\section*{Electronic screening in lead from two zone-boundary phonons}

\subsection*{Problem}

A harmonic fcc model of lead is held at fixed volume. It has one ion of charge $Ze$ and mass $M$ in each cell of volume $\Omega=a^3/4$. The electrons respond to a local pseudopotential, and their energy is kept to second order in it. SI units are used, and $\omega^2$ is an eigenvalue of the dynamical matrix $D$.

The ionic mass is $M=207.2$ amu. The assumed model parameters are the valence $Z=4$, the lattice parameter $a=4.95$ \AA{} and the screening range $\kappa=1.1$ \AA$^{-1}$. The electronic energy--wavenumber characteristic per ion is
\begin{equation}
F(k)=-\frac{Z^2e^2}{2\varepsilon_0\Omega k^2}\,g(k),\qquad
g=(1+\beta u+\gamma u^2)e^{-u},\qquad u=\frac{k^2}{\kappa^2}.
\end{equation}
This form of $g$ is also assumed. It obeys $g(0)=1$, the condition for complete screening at long wavelength.

The following phonon energies at $X$, $\mathbf q=(2\pi/a)(1,0,0)$, were made for this exercise and rounded as data are. Their standard errors are independent.

\begin{center}
\begin{tabular}{lcc}
Mode & $\hbar\omega$ (meV) & Standard error (meV)\\
Longitudinal, $L$ & 7.65 & 0.08\\
Transverse, $T$ & 3.80 & 0.04
\end{tabular}
\end{center}

Find $\beta$, $\gamma$, their standard errors and their correlation.

\subsection*{Solution}

\textbf{1. Dynamical matrix.} For $N$ ions at $\mathbf r_j$, let $S(\mathbf k)=N^{-1}\sum_j e^{-i\mathbf k\cdot\mathbf r_j}$. The electronic energy $N\sum_{\mathbf k\ne0}|S|^2F$ is, up to a constant, a sum over pairs with potential $v(\mathbf R)=(2/N)\sum_{\mathbf k\ne0}F(k)e^{i\mathbf k\cdot\mathbf R}$. Its force constants give
\begin{equation}
D^{\rm el}_{ab}(\mathbf q)=\frac1M\sum_{\mathbf R}\partial_a\partial_b v(\mathbf R)\left(1-e^{-i\mathbf q\cdot\mathbf R}\right).
\end{equation}
Since $\sum_{\mathbf R}e^{i\mathbf k\cdot\mathbf R}$ equals $N$ at reciprocal-lattice vectors $\mathbf G$ and vanishes at the other allowed $\mathbf k$,
\begin{equation}
D^{\rm el}_{ab}=\frac2M\left[\sum_{\mathbf G}(q+G)_a(q+G)_bF(|\mathbf q+\mathbf G|)-\sum_{\mathbf G\ne0}G_aG_bF(G)\right].
\end{equation}
The $\mathbf G=0$ term is proportional to $q_aq_b$, so it vanishes for a polarisation normal to $\mathbf q$. The electronic part of the $T$ mode therefore comes from the terms with $\mathbf G\ne0$.

The repulsion of the ions in a uniform neutralising background has the same form, with $F$ replaced by $Z^2e^2/(2\varepsilon_0\Omega k^2)$. Its sums carry a factor $e^{-sk^2}$, and $s\to0^+$ is taken after summation. The common scale is
\begin{equation}
\Omega_p^2=\frac{Z^2e^2}{\varepsilon_0\Omega M},\qquad \hbar\Omega_p=43.89\ \text{meV}.
\end{equation}

\textbf{2. Lattice sums at $X$.} Write $\mathbf k=(2\pi/a)\mathbf n$, so that $u=\tau n^2$ with $\tau=(2\pi/a\kappa)^2=1.3316$. For $\mathbf k=\mathbf G$ the components of $\mathbf n$ are all even or all odd. For $\mathbf k=\mathbf q+\mathbf G$ the parity of $n_x$ is reversed. Define
\begin{equation}
J_j(t)=\sum_{\mathbf q+\mathbf G}n_j^2e^{-tn^2}-\frac13\sum_{\mathbf G}n^2e^{-tn^2},
\end{equation}
where $n_j=n_x$ for $L$ and $n_j=n_y$ for $T$. Cubic symmetry supplies the factor $1/3$.

Let $P(t)$ and $Q(t)$ be the sums of $e^{-tn^2}$ over even and odd integers, and set $A=P-Q$, $B=P+Q$. Then
\begin{align}
J_L&=-Q'P^2-P'Q^2+P^2P'+Q^2Q'=AA'B,\\
J_T&=-PQ(P'+Q')+P^2P'+Q^2Q'=\tfrac12A(AB)'.
\end{align}

The factor $1/n^2$ in the Coulomb sums follows from
\begin{equation}
\frac{n_j^2}{n^2}e^{-tn^2}=\int_t^\infty n_j^2e^{-t'n^2}\,dt'.
\end{equation}
Hence the Coulomb part is $\Omega_p^2C_j$ with $C_j=\int_0^\infty J_j\,dt$. Poisson summation gives $A=\sqrt{\pi/t}\sum_n e^{-\pi^2(n+1/2)^2/t}$, so $A^2B\to0$ as $t\to0$. Because $J_L+2J_T=(A^2B)'$ and $A^2B\to1$ as $t\to\infty$, the Coulomb parts satisfy $C_L+2C_T=1$.

\textbf{3. Linear equations.} The leading term of $g$ removes $\int_\tau^\infty J_j\,dt$ from $C_j$. The other two terms follow from $J_j$ and its derivative at $\tau$. With $\lambda_j=\omega_j^2/\Omega_p^2$,
\begin{equation}
\alpha_j\beta+\delta_j\gamma=\rho_j-\lambda_j,
\end{equation}
\begin{equation}
\rho_j=\int_0^\tau J_j\,dt,\qquad \alpha_j=\tau J_j(\tau),\qquad \delta_j=-\tau^2J_j'(\tau).
\end{equation}

\begin{center}
\begin{tabular}{lcccccc}
Mode & $\lambda_j$ & $C_j$ & $\lambda_j-C_j$ & $\rho_j$ & $\alpha_j$ & $\delta_j$\\
$L$ & 0.03038 & 0.6782 & $-0.6478$ & 0.20513 & 0.48258 & 0.074574\\
$T$ & 0.007496 & 0.1609 & $-0.1534$ & 0.075770 & 0.15372 & 0.13347
\end{tabular}
\end{center}

The column $\lambda_j-C_j$ is the electronic part in units of $\Omega_p^2$. In both modes it cancels more than nine tenths of the Coulomb part.

\textbf{4. Inferred parameters.} With $\Delta=\alpha_L\delta_T-\alpha_T\delta_L=0.05295$ and $y_j=\rho_j-\lambda_j$,
\begin{equation}
\beta=\frac{\delta_Ty_L-\delta_Ly_T}{\Delta}=0.3444,\qquad
\gamma=\frac{\alpha_Ly_T-\alpha_Ty_L}{\Delta}=0.1149.
\end{equation}
The solution is unique because $\Delta\ne0$. Both parameters are positive, so $F(k)<0$ at every $k>0$. Also $\beta<1$ and $\gamma<1/2$, and $1+u+u^2/2\le e^u$ then gives $0<g\le1$.

\textbf{5. Errors.} The assumed parameters are held fixed, and the errors are propagated to first order. Since $\lambda_j\propto(\hbar\omega_j)^2$, an energy error $\sigma(\hbar\omega_j)$ gives
\begin{equation}
s_j=2\lambda_j\frac{\sigma(\hbar\omega_j)}{\hbar\omega_j},\qquad
s_L=0.00064,\quad s_T=0.00016.
\end{equation}
Differentiation of the solution and independence of the two readings yield
\begin{align}
\sigma_\beta^2&=\frac{\delta_T^2s_L^2+\delta_L^2s_T^2}{\Delta^2},\qquad
\sigma_\gamma^2=\frac{\alpha_T^2s_L^2+\alpha_L^2s_T^2}{\Delta^2},\\
\operatorname{cov}(\beta,\gamma)&=-\frac{\alpha_T\delta_Ts_L^2+\alpha_L\delta_Ls_T^2}{\Delta^2}.
\end{align}
The result is
\begin{equation}
\beta=0.3444\pm0.0016,\qquad
\gamma=0.1149\pm0.0023,
\end{equation}
with correlation coefficient $-0.87$. The negative sign means that an upward error in one parameter tends to accompany a downward error in the other.

Compared with the $L$ reading, the $T$ reading gives a $\beta$ that falls more steeply with $\gamma$, and the two central lines cross at the inferred pair. Each line is the linear equation of one mode solved for $\beta$, with $\lambda_j$ at its measured value or shifted by $\pm s_j$, while $Z=4$, $a=4.95$ \AA{}, $\kappa=1.1$ \AA$^{-1}$ and $M=207.2$ amu are held fixed. The outer lines enclose a region elongated towards larger $\gamma$ and smaller $\beta$, in keeping with the negative correlation.

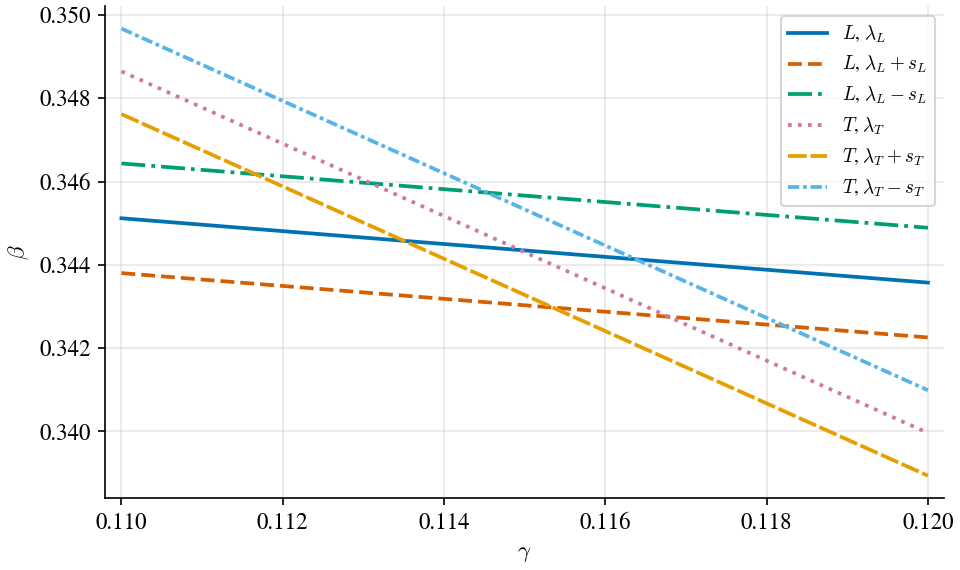

The cancellation sets the sensitivity. At fixed $C_j$, a small fractional change in the electronic part changes $\omega_j^2$ by a fraction larger in magnitude by the factor $(C_j-\lambda_j)/\lambda_j$. This factor is 21.3 for $L$ and 20.5 for $T$. In the inverse direction, the fractional error of $\omega_j^2$ is divided by the same factor when it passes to the electronic part.